# Non-local spin-valve signal with tunnel contacts

## Statement

A non-magnetic metal wire of cross-section $A$, resistivity $\rho_N$ and spin diffusion length $L_N$ lies along the $x$ axis. Two ferromagnetic electrodes touch it through tunnel barriers: the injector (contact 1) at $x_1=0$ and the detector (contact 2) at $x_2=d>0$. A current $I$ enters through the injector and leaves through the left end of the wire. The detector draws no charge current, and $V_{NL}$ is the voltage of its electrode minus that of the right end of the wire.

The non-local resistance $R_{NL}=V_{NL}/I$ differs between parallel and antiparallel magnetisations by

$$\Delta R=R_{NL}^{\uparrow\uparrow}-R_{NL}^{\uparrow\downarrow}=P_1P_2\,R_N\exp(-d/L_N),\qquad R_N=\frac{\rho_NL_N}{A}.\tag{1}$$

Here $R_N$ is the spin resistance of the wire. Barrier $i$ has conductances $G_i^{\rm maj}$ and $G_i^{\rm min}$ for the majority and minority spins of its electrode. Its resistance is $R_i=1/(G_i^{\rm maj}+G_i^{\rm min})$ and its polarisation is $P_i=(G_i^{\rm maj}-G_i^{\rm min})R_i$, with $|P_i|<1$.

Equation (1) is the weak-coupling limit $R_N/R_i\to0$ under four premises:

1. Transport is steady, diffusive and linear in the current. The electrons are degenerate and the temperature is uniform.
2. Both magnetisations lie along one axis. Two spin channels carry the current in parallel and exchange electrons through spin relaxation, with no spin precession.
3. The barriers conserve spin, and the electrodes carry no spin accumulation.
4. The wire is infinite in both directions, its potentials are uniform over the cross-section, and the contacts are points.

Problems 1 to 4 prove Eq. (1). Problem 5 admits spin accumulation in the electrodes, Problem 6 admits a finite wire and finite contacts, and Problem 7 evaluates a model device.

**Conventions.** The index $s=\pm$ labels the channels, and $+$ is the majority spin of the injector. The electrochemical potential $\mu_s$ is written as a voltage $V_s=-\mu_s/e$, with $e>0$, and $I_s$ is the conventional current in channel $s$. The mean voltage, spin accumulation, charge current and spin current are

$$V=\frac{V_++V_-}{2},\qquad u=\frac{V_+-V_-}{2},\qquad I_c=I_++I_-,\qquad J=I_+-I_-.$$

The signed polarisations are $p_1=P_1$ and $p_2=\pm P_2$, with the upper sign for the parallel state. A prime denotes the derivative along the conductor.

## Problem 1. The spin diffusion equation

The wire has diffusion constant $D$, spin relaxation time $\tau$ and a density of states $\nu$ at the Fermi level, per volume and for both spins together. Show that between contacts

$$u''=\frac{u}{L_N^2},\qquad L_N=\sqrt{D\tau},\tag{2}$$

and that $V$ is constant for $x>0$.

**Solution.** Each channel has conductivity $1/(2\rho_N)$, so $I_s=-(A/2\rho_N)V_s'$. The sum and the difference of the two channels are

$$I_c=-\frac{A}{\rho_N}V',\qquad J=-\frac{A}{\rho_N}u'.\tag{3}$$

The electrostatic potential is common to both channels. The difference of the electron densities is therefore $n_+-n_-=(\nu/2)(\mu_+-\mu_-)=-e\nu u$. The density that belongs to the current $J$ is $q=-e(n_+-n_-)=e^2\nu u$.

By the definition of $\tau$, this density relaxes at the rate $q/\tau$, and the steady balance for a slice of wire is $J'=-Aq/\tau$. Inserting Eq. (3) gives $u''=\rho_Ne^2\nu u/\tau$. The Einstein relation for degenerate electrons, $1/\rho_N=e^2\nu D$, turns this into Eq. (2).

The current $I$ leaves to the left and the detector draws none, so charge conservation gives $I_c=0$ for $x>0$. By Eq. (3), $V$ is constant there. A bounded solution of Eq. (2) vanishes far to the right, where both channels thus reach the same voltage $V$. The right end of the wire consequently supplies the reference voltage $V(d)$.

## Problem 2. Response to a point source of spin

A spin current $J_0$ enters the wire at $x=0$. Show that it produces the accumulation

$$u(x)=\frac{R_N}{2}\,J_0\exp(-|x|/L_N).\tag{4}$$

**Solution.** The solution of Eq. (2) that is bounded on both sides and continuous at the source is $u=u_0\exp(-|x|/L_N)$. Equation (3) gives the spin current $+u_0/R_N$ just to the right of the source and $-u_0/R_N$ just to its left. The jump between these values equals the injected current, so $J_0=2u_0/R_N$, which is Eq. (4). The two halves of the wire thus act as two spin resistances $R_N$ in parallel.

The relaxation per unit length is $Aq/\tau=Au/(\rho_NL_N^2)$. Its integral over the wire returns the injected spin current:

$$\int_{-\infty}^{\infty}\frac{Au}{\rho_NL_N^2}\,dx=\frac{2u_0}{R_N}=J_0.$$

Half of the spin current flows to the right although all the charge current flows to the left. For $x>0$ the channel currents are equal and opposite, $I_+=-I_-=J/2$.

## Problem 3. The tunnel contact as source and as probe

Electrode $i$ is at the voltage $U_i$, and the accumulation in the wire beneath it is $u_i=u(x_i)$. The charge current $I_i$ and the spin current $J_i$ are counted from the electrode into the wire. Show that

$$J_i=p_iI_i-\frac{u_i}{r_i},\qquad r_i=\frac{R_i}{1-P_i^2},\tag{5}$$

$$U_i-V(x_i)=R_iI_i+p_iu_i.\tag{6}$$

**Solution.** The barrier conductance for channel $\pm$ is $(1\pm p_i)/(2R_i)$, and the voltage of that channel in the wire is $V\pm u_i$. The barrier conserves spin, so the channel currents are

$$I_{i,\pm}=\frac{1\pm p_i}{2R_i}\,\bigl(U_i-V\mp u_i\bigr).$$

Their sum and difference give

$$R_iI_i=U_i-V-p_iu_i,\qquad R_iJ_i=p_i(U_i-V)-u_i.$$

The first relation is Eq. (6). Using it to eliminate $U_i-V$ from the second gives $R_iJ_i=p_iR_iI_i-(1-p_i^2)u_i$. Since $p_i^2=P_i^2$, this is Eq. (5).

The term $p_iI_i$ in Eq. (5) is the injected spin current, and $-u_i/r_i$ is the flow of accumulated spin back into the electrode. At the detector $I_2=0$, so Eq. (6) and Problem 1 give

$$V_{NL}=p_2u_2.\tag{7}$$

The same polarisation therefore governs a contact as a source of spin and as a probe of spin.

## Problem 4. The signal and its weak-coupling limit

Define $\eta=\exp(-d/L_N)$ and the coupling parameters $\epsilon_i=R_N/(2r_i)$. Show that for any barrier resistances

$$\Delta R=\frac{P_1P_2R_N\,\eta}{K},\qquad K=(1+\epsilon_1)(1+\epsilon_2)-\epsilon_1\epsilon_2\eta^2.\tag{8}$$

Deduce Eq. (1), and show that Eq. (8) falls short of it in magnitude by a fraction of at most $\epsilon_1+\epsilon_2$.

**Solution.** Equation (2) is linear, so each contact contributes a term of the form (4). At the two contacts,

$$u_1=\frac{R_N}{2}(J_1+\eta J_2),\qquad u_2=\frac{R_N}{2}(\eta J_1+J_2).$$

Equation (5) with $I_1=I$ and $I_2=0$ gives $J_1=p_1I-u_1/r_1$ and $J_2=-u_2/r_2$. Substitution leads to

$$\begin{pmatrix}1+\epsilon_1&\eta\epsilon_2\\ \eta\epsilon_1&1+\epsilon_2\end{pmatrix}\begin{pmatrix}u_1\\u_2\end{pmatrix}=\frac{p_1R_NI}{2}\begin{pmatrix}1\\ \eta\end{pmatrix}.$$

The determinant of the matrix is $K$. By Cramer's rule,

$$u_2=\frac{p_1R_NI}{2}\,\frac{(1+\epsilon_1)\eta-\eta\epsilon_1}{K}=\frac{p_1R_NI\,\eta}{2K}.$$

Equation (7) now gives

$$R_{NL}=\frac{p_1p_2R_N\,\eta}{2K}=\pm\frac{P_1P_2R_N\,\eta}{2K}.\tag{9}$$

The determinant contains the polarisations through their squares and is the same in both magnetic states. The two resistances are thus equal and opposite, and their difference is Eq. (8). The factor 2 from the reversal cancels the factor 1/2 from the two halves of the wire.

For $R_N/R_i\to0$ both $\epsilon_i$ vanish and $K\to1$, which proves Eq. (1). In this limit $\ln|\Delta R|$ is linear in $d$ with slope $-1/L_N$, and extrapolation of $\Delta R$ to $d=0$ gives $P_1P_2R_N$.

To bound the difference, write $K=1+\epsilon_1+\epsilon_2+\epsilon_1\epsilon_2(1-\eta^2)$. Since $0<\eta<1$, it follows that $1\le K\le(1+\epsilon_1)(1+\epsilon_2)$, and hence

$$0\le1-\frac1K\le\frac{\epsilon_1}{1+\epsilon_1}+\frac{\epsilon_2}{(1+\epsilon_1)(1+\epsilon_2)}\le\epsilon_1+\epsilon_2.\tag{10}$$

This bound holds at every separation.

## Problem 5. Spin accumulation in the electrodes

Let each electrode be a semi-infinite conductor $z<0$ of cross-section $A_F$ that ends at its barrier. Its majority and minority conductivities are $(1\pm\beta)/(2\rho_F)$, with $|\beta|<1$, and its accumulation obeys $u_F''=u_F/L_F^2$. Show that Eq. (8) remains valid if $r_i$ and $P_i$ are replaced by

$$r_i^*=r_i+r_F,\qquad P_i^*=\frac{P_ir_i+\beta r_F}{r_i+r_F},\qquad r_F=\frac{\rho_FL_F}{(1-\beta^2)A_F}.\tag{11}$$

**Solution.** Take the majority spin of the electrode to be $+$; reversing the magnetisation changes the signs of $\beta$ and $P_i$ together. Let $V_F$ be the mean of the two channel voltages in the electrode, and put $W=V_F+\beta u_F$. Adding and subtracting the channel currents gives

$$I_i=-\frac{A_F}{\rho_F}W',\qquad J=\beta I_i-\frac{(1-\beta^2)A_F}{\rho_F}\,u_F'.$$

The bounded accumulation is $u_F=y\exp(z/L_F)$, where $y$ is its value at the barrier. The spin current that reaches the barrier is then

$$J_i=\beta I_i-\frac{y}{r_F}.$$

The channel voltages across the barrier are $V_F(0)-V\pm(y-u_i)$. The algebra of Problem 3 therefore applies with $V_F(0)$ in place of $U_i$ and $u_i-y$ in place of $u_i$:

$$J_i=P_iI_i-\frac{u_i-y}{r_i},\qquad V_F(0)-V=R_iI_i+P_i(u_i-y).$$

Multiply the first expression for $J_i$ by $r_F$ and the second by $r_i$, and add them. The unknown $y$ drops out and leaves $J_i=P_i^*I_i-u_i/r_i^*$, which has the form of Eq. (5).

In the detector $I_2=0$, so $W$ is constant and equals the terminal voltage deep in the electrode, where $u_F=0$. At the barrier $y=-r_FJ_2=u_2r_F/r_2^*$. Hence

$$V_{NL}=W-V=P_2(u_2-y)+\beta y=P_2^*u_2,$$

which has the form of Eq. (7). Problem 4 describes the contacts through Eqs. (5) and (7), so its result carries over with $P_i^*$ and $\epsilon_i=R_N/(2r_i^*)$.

The polarisation shifts by $P_i^*-P_i=(\beta-P_i)\,r_F/r_i^*$. Equation (1), with the polarisations of the barriers, is thus recovered when both $R_N/r_i$ and $r_F/r_i$ tend to zero. Without a barrier, $r_i=0$, the contact has instead $P_i^*=\beta$ and $\epsilon_i=R_N/(2r_F)$.

## Problem 6. Finite wire and finite contacts

Work in the weak-coupling limit, with no accumulation in the electrodes.

(a) The wire ends at $x=-a$ and $x=d+b$ in non-magnetic reservoirs that hold $u=0$. Show that Eq. (1) is multiplied by

$$F_{\rm end}=\frac{[1-\exp(-2a/L_N)]\,[1-\exp(-2b/L_N)]}{1-\exp[-2(a+b+d)/L_N]}.\tag{12}$$

(b) On an infinite wire, each contact covers a length $w<d$ with uniform barrier conductance, and $d$ is the distance between the centres. Show that Eq. (1) is multiplied by

$$F_w=\left[\frac{\sinh(w/2L_N)}{w/2L_N}\right]^2.\tag{13}$$

**Solution.** (a) In this limit $J_1=p_1I$ and $J_2=0$. The solution of Eq. (2) is proportional to $\sinh[(x+a)/L_N]$ for $x<0$ and to $\sinh[(d+b-x)/L_N]$ for $x>0$. Both branches equal $u_1$ at the injector, where the jump of the spin current requires

$$p_1I=\frac{u_1}{R_N}\left[\coth\frac{a}{L_N}+\coth\frac{d+b}{L_N}\right].$$

The right branch gives $u_2=u_1\sinh(b/L_N)/\sinh[(d+b)/L_N]$. With the addition theorem for the hyperbolic sine,

$$u_2=p_1IR_N\,\frac{\sinh(a/L_N)\,\sinh(b/L_N)}{\sinh[(a+b+d)/L_N]}.$$

Dividing by the value $p_1IR_N\eta/2$ of the infinite wire gives Eq. (12).

The denominator of Eq. (12) lies between the numerator and 1. Therefore $0\le1-F_{\rm end}\le\exp(-2a/L_N)+\exp(-2b/L_N)$, and the wire counts as long when these two exponentials are small compared with 1.

(b) In the weak-coupling limit the voltage drop along the wire under the injector vanishes relative to that across the barrier, so the injection is uniform. Zero total current through the detector makes $V_{NL}$ equal to $p_2$ times the mean of $u$ over that contact. Let $\xi_1$ and $\xi_2$ be positions measured from the two centres. The contacts do not overlap, so by Eq. (4) the factor $\eta$ is replaced by

$$\frac1{w^2}\int_{-w/2}^{w/2}\int_{-w/2}^{w/2}\exp\left(-\frac{d+\xi_2-\xi_1}{L_N}\right)d\xi_1\,d\xi_2=\eta\,F_w.$$

The integral factorises, and each of its two factors contributes $2L_N\sinh(w/2L_N)$, which gives Eq. (13).

## Problem 7. A model Al wire with Co/Al₂O₃ contacts

A model of an aluminium wire with Co/Al₂O₃ contacts is operated at 4 K with a current of 10 µA. The wire is 100 nm wide and 50 nm thick, and it extends 3000 nm beyond the centre of each contact. The contacts span its width, are 100 nm long and have their centres 500 nm apart. The area of a contact serves as $A_F$.

The parameters in the table are assumed for this temperature, and all results below are those of the model.

| Part | Quantity | Assumed value |
|---|---|---|
| Wire | $\rho_N$ | 5 × 10⁻⁸ Ω m |
| Wire | $D$ | 50 cm²/s |
| Wire | $\tau$ | 100 ps |
| Barriers | $P_1$, $P_2$ | 0.1, 0.1 |
| Barriers | $R_1$, $R_2$ | 1000 Ω, 2000 Ω |
| Electrodes | $\rho_F$ | 2 × 10⁻⁷ Ω m |
| Electrodes | $L_F$ | 40 nm |
| Electrodes | $\beta$ | 0.4 |

(a) Find the signal from Eq. (1). (b) Evaluate the corrections of Problems 4 to 6 one at a time. (c) Find the signal for point contacts without barriers. (d) Find the signal with barriers at twice and four times the separation.

**Solution.** (a) Equation (2) gives $L_N$ = 707 nm. With $A$ = 5000 nm², the spin resistance is $R_N$ = 7.07 Ω, and the decay factor is $\eta$ = 0.493.

By Eq. (4) the injected spin current $P_1I$ produces an accumulation of 3.54 µV at the injector, of which 1.74 µV remains at the detector. By Eq. (7) the detector reads +0.174 µV in the parallel state and the opposite voltage in the antiparallel state. Equation (1) gives

$\Delta R$ = 34.9 mΩ,

which corresponds to a voltage step of 0.349 µV on reversal of the detector.

(b) The coupling parameters are $\epsilon_1$ = 0.00350 and $\epsilon_2$ = 0.00175. The flow of spin back into the electrodes lowers the signal by 0.523 %, within the bound of 0.525 % from Eq. (10).

The electrodes have $r_F$ = 0.952 Ω, so Eq. (11) gives $P_1^*$ = 0.1003 and $P_2^*$ = 0.1001. The product of the polarisations rises by 0.42 %.

By Eq. (12) the ends of the wire lower the signal by 0.041 %. By Eq. (13) the length of the contacts raises it by 0.17 %. Each of these four corrections is below 1 %.

(c) With $r_i=0$ both contacts have the polarisation $\beta$ and the coupling parameter 3.71. Equation (8) then gives $K$ = 18.9 and $\Delta R$ = 29.6 mΩ. Equation (1) with $P_i=\beta$ would give 558 mΩ, too large by the factor $K$. The contacts of this model thus need their barriers to be weakly coupled.

The signal $\Delta R$ is plotted against the injector resistance $R_1$ for point contacts on an infinite wire, with $R_2$ = 2000 Ω, $d$ = 500 nm and the other parameters as in the table. Equation (8) approaches Eq. (1) for $R_1\gg R_N$, while the back flow alone halves the signal near $R_1=R_N/2$ = 3.54 Ω. With accumulation in the electrodes, $P_1^*$ rises towards $\beta$ as $R_1$ falls, which in this model makes up for most of the loss even though the injector is no longer weakly coupled.

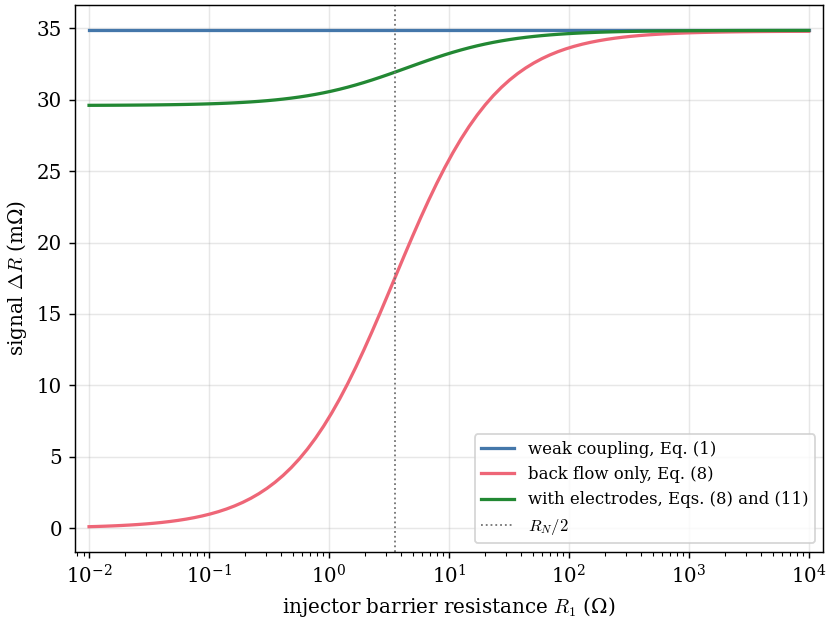

(d) By Eq. (1) the signal halves with each added distance $L_N\ln2$ = 490 nm. For point contacts on an infinite wire the values are:

| $d$ (nm) | $\Delta R$ from Eq. (1) (mΩ) | $\Delta R$ from Eqs. (8) and (11) (mΩ) |
|---|---|---|
| 500 | 34.87 | 34.83 |
| 1000 | 17.19 | 17.17 |
| 2000 | 4.179 | 4.175 |

At all three separations, $\Delta R=P_1P_2(\rho_NL_N/A)\exp(-d/L_N)$ agrees to better than 1 % with the result that includes the back flow and the accumulation in the electrodes.